\section*{Why does the third-order Douglas--Kroll--Hess Hamiltonian need nothing but $W_1$?}

\subsection*{Question}

I am block-diagonalising the Dirac Hamiltonian order by order in the external potential $V$, with unitary transformations $U_1,U_2,\dots$ whose generators $W_k$ are of order $V^k$. I expected to need $W_1$, $W_2$ and $W_3$ for the third-order Hamiltonian of hydrogen-like iodine. In particular, the commutator of $W_2$ with the first-order odd term is even and of third order, so I do not see how it can be missing. Why is $W_1$ enough? Through which order do $W_1,\dots,W_n$ fix the Hamiltonian in general, and how far do $m$ transformations reach if each may remove several orders at once?

\subsection*{Answer}

That commutator is absent because $U_2$ acts on a Hamiltonian from which $U_1$ has already removed the first-order odd term. The general statement is that a Hamiltonian whose odd part starts at order $k$ has its even part settled through order $2k-1$. Removing one order per transformation gives $k=n+1$ after $n$ steps, hence order $2n+1$. Doubling $k$ with each transformation gives $k=2^m$ after $m$ steps, hence order $2^{m+1}-1$. I derive these statements first and then build the third-order Hamiltonian for iodine from $W_1$.

\subsubsection*{1. Premises}

I use Hartree atomic units, in which the electron mass is 1 and the speed of light $c$ is the inverse fine-structure constant. The one-electron Dirac Hamiltonian is
\begin{equation}
H_D=c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2+\lambda V .
\label{dirac}
\end{equation}
In the standard representation $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ in its off-diagonal blocks, and $\beta=\mathrm{diag}(1,-1)$ in block form. The potential energy $V$ is real. The parameter $\lambda$ counts powers of $V$ and is set to 1 at the end. There are three premises.

\emph{Orders.} Every operator is a formal power series in $\lambda$, and ``order $j$'' means the coefficient of $\lambda^j$. The plain symbol $O(\lambda^k)$ denotes a series with no term below order $k$. The results are statements about coefficients and do not assume that the series converge. The operator products are assumed to exist, as they do for the finite matrices of section 10. No expansion in $1/c$ is made.

\emph{Parity.} An operator is even if it commutes with $\beta$ and odd if it anticommutes with $\beta$. Even operators are block-diagonal and odd ones are block-off-diagonal. Each operator splits uniquely as $H=\mathcal E+\mathcal O$, with $\mathcal E=(H+\beta H\beta)/2$ and $\mathcal O=(H-\beta H\beta)/2$. Moving $\beta$ through a product gives one minus sign per odd factor, so a product is even or odd according to whether its number of odd factors is even or odd.

\emph{Transformations.} Each step is $H'=UHU^\dagger$ with
\begin{equation}
U=u(W)=1+W+a_2W^2+a_3W^3+\cdots .
\label{param}
\end{equation}
The generator $W$ is odd, anti-Hermitian and without a term of order zero. The coefficients $a_j$ are real, so $U^\dagger=u(-W)$, and unitarity requires $u(W)u(-W)=1$. The $W^2$ term of this condition reads $2a_2-1=0$, so $a_2=1/2$. Both $e^W$ and $(1+W/2)(1-W/2)^{-1}$ satisfy the condition, and each step may use its own function $u$.

\subsubsection*{2. The starting Hamiltonian}

The order-zero odd term $c\,\boldsymbol\alpha\cdot\mathbf p$ is removed by the free-particle Foldy--Wouthuysen transformation
\begin{equation}
U_0=e^{\varphi K}=\cos\varphi+K\sin\varphi,\qquad
K=\frac{\beta\,\boldsymbol\alpha\cdot\mathbf p}{p},\qquad
\tan2\varphi=\frac pc ,
\label{fw}
\end{equation}
with $p=|\mathbf p|$ and $0\le\varphi<\pi/4$. The operator $K$ is anti-Hermitian, has $K^2=-1$, and anticommutes with both terms of the free Hamiltonian $H_f=c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2$. Therefore
\begin{equation}
U_0H_fU_0^\dagger=e^{2\varphi K}H_f
=\beta\,(c^2\cos2\varphi+cp\sin2\varphi)
+\frac{\boldsymbol\alpha\cdot\mathbf p}{p}\,(cp\cos2\varphi-c^2\sin2\varphi).
\end{equation}
The choice of $\varphi$ makes the second bracket zero and the first equal to $E=c\sqrt{c^2+p^2}$. The transformed Dirac Hamiltonian is then
\begin{equation}
H^{(0)}=U_0H_DU_0^\dagger=\mathcal E_0+\lambda\mathcal E_1+\lambda\mathcal O_1,
\qquad \mathcal E_0=\beta E,
\label{start}
\end{equation}
where $\mathcal E_1$ and $\mathcal O_1$ are the even and odd parts of $U_0VU_0^\dagger$. When I count transformations, $U_0$ is not included.

\subsubsection*{3. The equation for a generator}

Every generator below is found from an equation of the form
\begin{equation}
[W,\mathcal E_0]=-Q,\qquad
W=\begin{pmatrix}0&w\\-w^\dagger&0\end{pmatrix},\qquad
Q=\begin{pmatrix}0&X\\X^\dagger&0\end{pmatrix},
\label{gen}
\end{equation}
with a known odd Hermitian $Q$. The upper right block of the commutator is $-wE-Ew$, and the lower left block is its adjoint. So \eqref{gen} is equivalent to $Ew+wE=X$. In a basis of eigenstates of $E$, labelled $\mu,\nu$, the solution is
\begin{equation}
w_{\mu\nu}=\frac{X_{\mu\nu}}{E_\mu+E_\nu}.
\label{sol}
\end{equation}
For continuous momenta the matrix elements are integral kernels and sums over labels are integrals. The denominator is at least $2c^2$, so the solution exists and is unique, whatever degeneracies $E$ has. The same calculation with zero on the right, applied to each off-diagonal block separately, shows that an odd operator which commutes with $\mathcal E_0$ is zero.

\subsubsection*{4. What one transformation does}

Take a Hermitian $H=\mathcal E+\mathcal O$ whose odd part starts at some order $k\ge1$:
\begin{equation}
\mathcal E=\mathcal E_0+\lambda\mathcal E_1+\lambda^2\mathcal E_2+\cdots,\qquad
\mathcal O=\lambda^k\mathcal O_k+\lambda^{k+1}\mathcal O_{k+1}+\cdots .
\end{equation}
Let the generator also be $W=O(\lambda^k)$. Insert \eqref{param} into $UHU^\dagger$ and sort the terms by the number $q$ of factors $W$. For $q=1$ they are $WH-HW$. For $q=2$ they are $\frac12W^2H-WHW+\frac12HW^2$, because $a_2=1/2$. Thus
\begin{equation}
H'=H+[W,H]+\tfrac12[W,[W,H]]+(\text{terms with }q\ge3).
\label{expand}
\end{equation}

Each term contains either $\mathcal E$ or $\mathcal O$ once. With $\mathcal E$ it has $q$ odd factors, and with $\mathcal O$ it has $q+1$. Every odd factor, whether $W$ or $\mathcal O$, is $O(\lambda^k)$, so a term with $f$ odd factors is $O(\lambda^{fk})$. By the parity premise, even terms have $f=0,2,4,\dots$ and odd terms have $f=1,3,5,\dots$. All terms with $f\le2$ are among those displayed in \eqref{expand}. Collecting them gives
\begin{equation}
\mathcal E'=\mathcal E+[W,\mathcal O]+\tfrac12[W,[W,\mathcal E]]+O(\lambda^{4k}),
\label{even}
\end{equation}
\begin{equation}
\mathcal O'=\mathcal O+[W,\mathcal E]+O(\lambda^{3k}).
\label{odd}
\end{equation}
The coefficients $a_3,a_4,\dots$ are confined to the remainders. These two equations contain the mechanism of the whole result: the odd part changes at order $k$, but a change of the even part needs two odd factors and so begins at order $2k$ or later.

\subsubsection*{5. Removing several orders with one generator}

To remove the $d$ orders $k,\dots,k+d-1$, where $1\le d\le2k$, write
\begin{equation}
W=\sum_{j=k}^{k+d-1}\lambda^jS_j .
\label{packet}
\end{equation}
Setting the coefficient of $\lambda^j$ in $\mathcal O+[W,\mathcal E]$ to zero gives
\begin{equation}
[S_j,\mathcal E_0]=-\mathcal O_j-\sum_{l=k}^{j-1}[S_l,\mathcal E_{j-l}],
\qquad j=k,\dots,k+d-1 .
\label{rec}
\end{equation}
The sum is empty for $j=k$, and for larger $j$ it contains coefficients $S_l$ that have already been found. The commutator of an odd anti-Hermitian operator with an even Hermitian one is odd and Hermitian. Each of these equations therefore has the form \eqref{gen}, and they are solved one after another by \eqref{sol}.

By construction $\mathcal O+[W,\mathcal E]=O(\lambda^{k+d})$. Since $k+d\le3k$, the remainder in \eqref{odd} cannot restore any of the removed orders, and
\begin{equation}
\mathcal O'=O(\lambda^{k+d}).
\label{oddnew}
\end{equation}
In \eqref{even} we may now insert $[W,\mathcal E]=-\mathcal O+O(\lambda^{k+d})$. The double commutator cancels half of $[W,\mathcal O]$, up to terms $O(\lambda^{2k+d})$. Since $2k+d\le4k$, these absorb the remainder of \eqref{even}, and
\begin{equation}
\mathcal E'-\mathcal E=\tfrac12[W,\mathcal O]+O(\lambda^{2k+d})
=\tfrac12\lambda^{2k}[S_k,\mathcal O_k]+O(\lambda^{2k+1}).
\label{evennew}
\end{equation}

Now continue with any infinite sequence of such steps. By \eqref{oddnew} the starting order of the odd part rises at every step. By \eqref{evennew} a given even coefficient stops changing once twice that starting order exceeds its own order. The sequence thus defines, coefficient by coefficient, an even Hamiltonian $H^{(\infty)}$. If at some stage the odd part is $O(\lambda^k)$, the next step and all later ones change the even part by $O(\lambda^{2k})$. Hence
\begin{equation}
\mathcal O=O(\lambda^k)\quad\Longrightarrow\quad
H^{(\infty)}=\mathcal E+O(\lambda^{2k}).
\label{key}
\end{equation}

\subsubsection*{6. The $2n+1$ rule}

Your scheme takes $d=1$ at every step, so that $U_k=u(\lambda^kW_k)$, with $W_k$ the single coefficient $S_k$ of \eqref{packet}. Let
\begin{equation}
H^{(n)}=U_n\cdots U_1H^{(0)}U_1^\dagger\cdots U_n^\dagger
=\mathcal E^{(n)}+\mathcal O^{(n)} .
\end{equation}
By \eqref{start}, the odd part of $H^{(0)}$ starts at order 1. If the odd part of $H^{(n-1)}$ starts at order $n$, then \eqref{oddnew} with $k=n$ and $d=1$ moves its start to order $n+1$. By induction, $\mathcal O^{(n)}=O(\lambda^{n+1})$ for all $n$. Denote its coefficient of order $n+1$ by $\mathcal O^{(n)}_{n+1}$. Equation \eqref{evennew} with $k=n+1$ shows what the next transformation does to the even part:
\begin{equation}
\mathcal E^{(n+1)}-\mathcal E^{(n)}
=\tfrac12\lambda^{2n+2}\,[W_{n+1},\mathcal O^{(n)}_{n+1}]+O(\lambda^{2n+3}).
\label{next}
\end{equation}
Equation \eqref{key} covers all the later transformations as well:
\begin{equation}
\boxed{H^{(\infty)}=\mathcal E^{(n)}+O(\lambda^{2n+2}).}
\label{rule}
\end{equation}
So $W_1,\dots,W_n$ fix the block-diagonal Hamiltonian through order $2n+1$. The odd terms of orders $n+1$ to $2n+1$ are still present in $H^{(n)}$, but discarding them gives the same result through order $2n+1$ as transforming them away.

A Hamiltonian of order $M$ therefore takes $n=\lfloor M/2\rfloor$ generators. It suffices to expand the transformations that are kept through order $M$, which for $U_k$ means through the power $\lfloor M/k\rfloor$ of $W_k$.

The rule cannot be extended to order $2n+2$. With the blocks of \eqref{gen}, the upper left block of $\frac12[W,Q]$ is $\frac12(wX^\dagger+Xw^\dagger)$. By \eqref{sol} its diagonal elements are
\begin{equation}
\tfrac12(wX^\dagger+Xw^\dagger)_{\mu\mu}
=\sum_\nu\frac{|X_{\mu\nu}|^2}{E_\mu+E_\nu}.
\label{sharp}
\end{equation}
No term of this sum is negative, so these elements cannot all vanish unless $X=0$. Whenever $\mathcal O^{(n)}_{n+1}$ is nonzero, $U_{n+1}$ does change the Hamiltonian at order $2n+2$.

\subsubsection*{7. Order doubling}

Now take $d=k$ at every step, which the condition $d\le2k$ allows. One transformation then removes orders $k$ to $2k-1$, and by \eqref{oddnew} the new odd part starts at order $2k$. The first transformation removes order 1, the second removes orders 2 and 3, and the third removes orders 4 to 7. For example, the second has the generator $\lambda^2S_2+\lambda^3S_3$, with
\begin{equation}
[S_2,\mathcal E_0]=-\mathcal O^{(1)}_2,\qquad
[S_3,\mathcal E_0]=-\mathcal O^{(1)}_3-[S_2,\mathcal E_1].
\end{equation}
The last commutator cancels the third-order odd term that $S_2$ itself creates.

Let $k_m$ be the order at which the odd part starts after $m$ such transformations. Then $k_0=1$ and $k_{m+1}=2k_m$, so $k_m=2^m$. Marking the Hamiltonians of this scheme with a tilde, \eqref{key} gives
\begin{equation}
\boxed{\tilde H^{(\infty)}=\tilde{\mathcal E}^{(m)}+O\bigl(\lambda^{2^{m+1}}\bigr).}
\label{double}
\end{equation}
Thus $m$ transformations reach order $2^{m+1}-1$. For $m=1,2,3,4$ the orders are 3, 7, 15 and 31, against 3, 5, 7 and 9 when each transformation removes one order.

The generators of these $m$ steps contain $1+2+\dots+2^{m-1}=2^m-1$ coefficients $S_j$. With $n=2^m-1$, the order reached is again $2n+1$. Doubling therefore reduces the number of transformations, while the number of equations \eqref{gen} to be solved stays the same.

The largest value allowed in section 5 is $d=2k$. Taking it at every step gives $k_m=3^m$ by the same argument, and then $m$ transformations reach order $2\cdot3^m-1$.

The plot below shows, on a logarithmic scale, the order reached by $m$ transformations for $d=1$, $d=k$ and $d=2k$, with lines joining the values at integer $m$. The schemes $d=1$ and $d=k$ share their first step, in which $W_1$ alone gives order 3. From there the order grows only linearly with $m$ if each transformation removes one order, but exponentially if it removes $k$ or $2k$ orders.

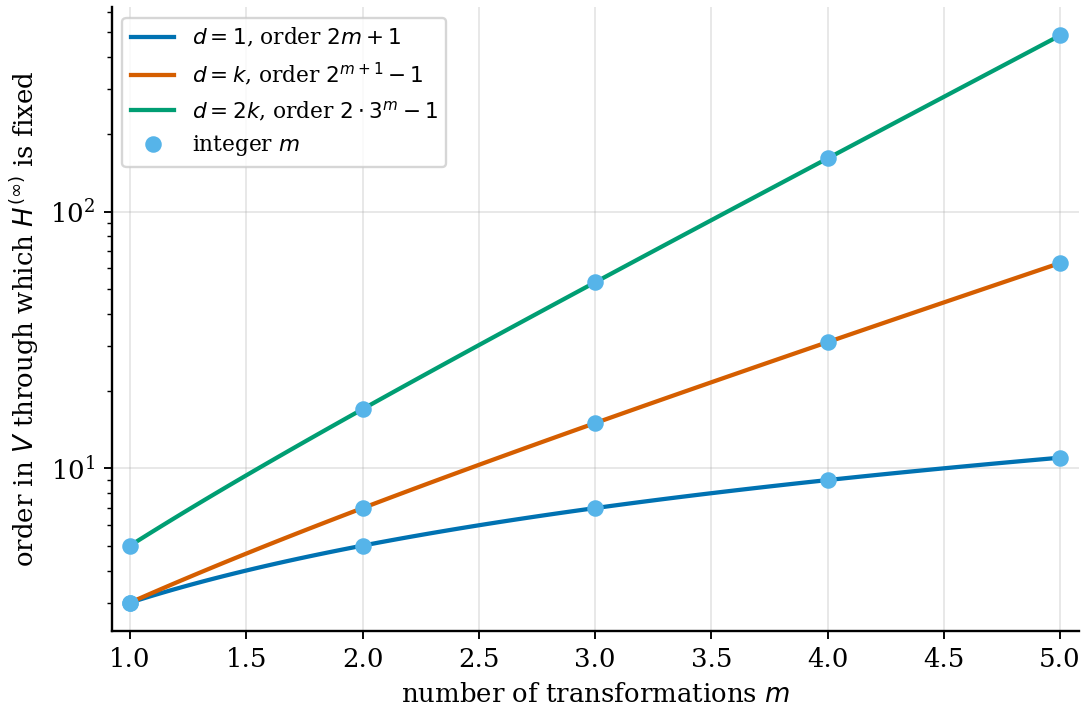

\subsubsection*{8. The third-order Hamiltonian}

For the first step of \eqref{rule}, $k=d=1$, and \eqref{rec} reads $[W_1,\mathcal E_0]=-\mathcal O_1$. Insert $W=\lambda W_1$, $\mathcal O=\lambda\mathcal O_1$ and $\mathcal E=\mathcal E_0+\lambda\mathcal E_1$ into \eqref{even}. At second order the terms are $[W_1,\mathcal O_1]-\frac12[W_1,\mathcal O_1]$, and at third order there is a single double commutator. The rule with $n=1$ then gives
\begin{equation}
H^{(\infty)}=\mathcal E_0+\lambda\mathcal E_1
+\tfrac12\lambda^2[W_1,\mathcal O_1]
+\tfrac12\lambda^3[W_1,[W_1,\mathcal E_1]]+O(\lambda^4).
\label{third}
\end{equation}
This contains neither $W_2$ nor the coefficients $a_3,a_4,\dots$, so it holds for every admissible function $u$.

To see where $W_2$ enters, choose $u(W)=e^W$ and write $D=[W_1,\,\cdot\,]$. Then $H^{(1)}=\sum_q\lambda^qD^qH^{(0)}/q!$. Using $D\mathcal E_0=-\mathcal O_1$, the coefficient of order $j\ge1$ is
\begin{equation}
H^{(1)}_j=\frac{1}{(j-1)!}\,D^{j-1}\mathcal E_1+\frac{j-1}{j!}\,D^{j-1}\mathcal O_1 .
\end{equation}
Each application of $D$ reverses the parity. The second-order odd term is therefore $\mathcal O^{(1)}_2=[W_1,\mathcal E_1]$, and it determines $W_2$ through $[W_2,\mathcal E_0]=-[W_1,\mathcal E_1]$. The fourth-order even term is $\frac18D^3\mathcal O_1$. Adding the change \eqref{next} with $n=1$ gives
\begin{equation}
H^{(\infty)}_4=\tfrac18[W_1,[W_1,[W_1,\mathcal O_1]]]+\tfrac12[W_2,[W_1,\mathcal E_1]].
\label{fourth}
\end{equation}

The two-component Hamiltonian $h$ is the upper left block of $H^{(\infty)}$, the one that reduces to $+E$ at $\lambda=0$. Write $\mathcal E_1=\mathrm{diag}(V_+,V_-)$. From here on let $X$, $w$ and $w_2$ be the upper right blocks of $\mathcal O_1$, $W_1$ and $W_2$. Multiplying out the blocks in \eqref{third} gives
\begin{equation}
\begin{aligned}
h&=E+\lambda V_++\lambda^2h_2+\lambda^3h_3+\lambda^4h_4+\cdots,\\
h_2&=\tfrac12(wX^\dagger+Xw^\dagger),\\
h_3&=wV_-w^\dagger-\tfrac12(V_+ww^\dagger+ww^\dagger V_+).
\end{aligned}
\label{blocks}
\end{equation}
The upper right blocks of $D\mathcal E_1$ and $D^2\mathcal O_1$ are $Y=wV_--V_+w$ and $T=-w(w^\dagger X+X^\dagger w)-2h_2w$. So $w_2$ follows from \eqref{sol} with $Y$ in place of $X$, and \eqref{fourth} becomes
\begin{equation}
h_4=\tfrac18(wT^\dagger+Tw^\dagger)+\tfrac12(w_2Y^\dagger+Yw_2^\dagger).
\label{hfour}
\end{equation}

\subsubsection*{9. How the schemes are related}

Each of the rules above refers to the limit of its own sequence of transformations. Let $H_a$ and $H_b$ be the limits of two sequences. Both are even and both are unitary transforms of $H^{(0)}$, so $GH_a=H_bG$ for some unitary series $G$. The odd part of this equation is $G_oH_a=H_bG_o$, where $G_o$ is the odd part of $G$. Both Hamiltonians begin with $\mathcal E_0$, so the lowest nonzero coefficient of $G_o$ would commute with $\mathcal E_0$. Section 3 excludes this, and hence $G_o=0$. The two-component Hamiltonians of different schemes are therefore unitarily equivalent as formal series.

This locates the commutator you expected. Use the single transformation $\exp(\lambda W_1+\lambda^2W_2)$, which is the case $k=1$, $d=2$ of section 5. Now $W_2$ does act on a Hamiltonian that contains $\mathcal O_1$, and the first equality of \eqref{evennew} gives the third-order term $\frac12[W_2,\mathcal O_1]$. By the Jacobi identity and the equations for $W_1$ and $W_2$, it differs from the third-order term of \eqref{third} by
\begin{equation}
\tfrac12[W_2,\mathcal O_1]-\tfrac12[W_1,[W_1,\mathcal E_1]]
=\tfrac12[[W_1,W_2],\mathcal E_0].
\end{equation}
This is the change produced by the even transformation $G=1+\frac12\lambda^3[W_1,W_2]+\cdots$. Applying $U_1$ and $U_2$ in succession selects the form in which $W_2$ is absent at third order.

\subsubsection*{10. Iodine from $W_1$ alone}

Model hydrogen-like iodine as one electron in the field of a fixed point charge, $V=-Z/r$, with $Z=53$ and $c=137.036$. For the $s_{1/2}$ states take the upper-component functions
\begin{equation}
\chi_s=\frac1s\,e^{-x/2}L^{1}_{s-1}(x),\qquad x=2\zeta r,\qquad s=1,\dots,N,
\end{equation}
times a fixed spinor, where $L^1_{s-1}$ is an associated Laguerre polynomial. The basis size $N=16$ and the exponent $\zeta=150$ inverse bohr are assumed parameters, and the energies below are those of this finite model.

Use the scalar product with weight $x^2\,dx$. The Laguerre recurrence and orthogonality relations give a tridiagonal overlap matrix, with 2 on the diagonal and $-1$ next to it. Together with $d\chi_s/dx=-\chi_s/2-\sum_{t<s}t\chi_t/s$, they also give
\begin{equation}
\begin{aligned}
A_{st}&=\int_0^\infty\chi_s\chi_t\,x\,dx=\frac{\delta_{st}}{s},\\
B_{st}&=\int_0^\infty\frac{d\chi_s}{dx}\frac{d\chi_t}{dx}\,x\,dx
=\frac{\min(s,t)}{2\max(s,t)}-\frac{\delta_{st}}{4s}.
\end{aligned}
\end{equation}
The Laguerre differential equation reads $(p^2+\zeta^2)\chi_s=4\zeta^2s\chi_s/x$, so the matrix of $p^2+\zeta^2$ is $4\zeta^2$ times the unit matrix. The overlap matrix has eigenvectors $\sin s\theta_\mu$ and eigenvalues $4\sin^2(\theta_\mu/2)$, where $\theta_\mu=\mu\pi/(N+1)$ and $\mu=1,\dots,N$. The combinations $f_\mu=\sum_s\chi_sC_{s\mu}$ are thus orthonormal and diagonalise $p^2$, with eigenvalues $p_\mu^2$, if
\begin{equation}
C_{s\mu}=\sqrt{\frac{2}{N+1}}\;\frac{\sin s\theta_\mu}{2\sin(\theta_\mu/2)},
\qquad p_\mu=\zeta\cot\frac{\theta_\mu}{2}.
\end{equation}

For the lower components take the orthonormal functions $\boldsymbol\sigma\cdot\mathbf p\,f_\mu/p_\mu$. On an $s$ function, $\boldsymbol\sigma\cdot\mathbf p$ acts as $-i\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,d/dr$, so their potential matrix follows from $B$. With $P=\mathrm{diag}(p_\mu)$, the Hamiltonian \eqref{dirac} becomes the real symmetric matrix
\begin{equation}
\begin{pmatrix}c^2+\lambda V_L&cP\\cP&-c^2+\lambda V_S\end{pmatrix},
\qquad
\begin{aligned}
V_L&=-2\zeta Z\,C^{\mathsf T}AC,\\
V_S&=-(2\zeta)^3Z\,P^{-1}C^{\mathsf T}BCP^{-1}.
\end{aligned}
\label{matrix}
\end{equation}
In this basis $E$ and $\varphi$ are diagonal matrices, obtained by putting $p=p_\mu$ in their definitions. The transformation \eqref{fw} has the block rows $(\cos\varphi,\sin\varphi)$ and $(-\sin\varphi,\cos\varphi)$, so
\begin{equation}
\begin{aligned}
V_+&=\cos\varphi\,V_L\cos\varphi+\sin\varphi\,V_S\sin\varphi,\\
V_-&=\sin\varphi\,V_L\sin\varphi+\cos\varphi\,V_S\cos\varphi,\\
X&=\sin\varphi\,V_S\cos\varphi-\cos\varphi\,V_L\sin\varphi .
\end{aligned}
\end{equation}
One application of \eqref{sol} now gives $w$, and \eqref{blocks} gives $h_2$ and $h_3$.

The third-order coefficient can be checked against direct diagonalisation. For small $\lambda$, let $\epsilon(\lambda)$ be the lowest of the $N$ highest eigenvalues of \eqref{matrix}, and let $\epsilon_j(\lambda)$ be the lowest eigenvalue of $h$ cut off after order $j$. Unitary transformations preserve eigenvalues, so $\epsilon-\epsilon_3=O(\lambda^4)$. The differences $\Delta=\epsilon-\epsilon_2$ and $\Delta_3=\epsilon_3-\epsilon_2$ therefore satisfy
\begin{equation}
\frac{\Delta(\lambda)-\Delta(-\lambda)}{2\lambda^3}
=\frac{\Delta_3(\lambda)-\Delta_3(-\lambda)}{2\lambda^3}+O(\lambda^2).
\end{equation}
Direct diagonalisation at $\lambda=\pm0.05$ gives −0.0439 hartree for the left side. The quotient on the right, built from $W_1$ alone, is −0.0439 hartree.

Finally set $\lambda=1$. The reference for the $1s_{1/2}$ level is the lowest of the $N$ highest eigenvalues of \eqref{matrix}, which lies at $-1461.347$ hartree after subtraction of $c^2$. The Dirac--Coulomb formula $c^2(\sqrt{1-Z^2/c^2}-1)$ gives $-1461.361$ hartree, and the difference between the two is the error of the basis. The table lists the lowest eigenvalue of $h-c^2$, with $h$ cut off after each order, and its deviation from the reference in the same basis. Both are in hartree, and the last row uses \eqref{hfour}.

\begin{center}
\begin{tabular}{clrr}
\hline
Order & Generators used & Energy & Deviation\\
\hline
1 & none & $-1482.681$ & $-21.334$\\
2 & $W_1$ & $-1460.565$ & $0.781$\\
3 & $W_1$ & $-1461.441$ & $-0.095$\\
4 & $W_1$, $W_2$ & $-1461.326$ & $0.020$\\
\hline
\end{tabular}
\end{center}

The third-order term uses the same matrix $w$ as the second-order term, and it reduces the magnitude of the deviation by a factor of 8.2. With $W_1$ as its single generator, the third-order Hamiltonian places the $1s_{1/2}$ level of this iodine model at $-1461.441$ hartree.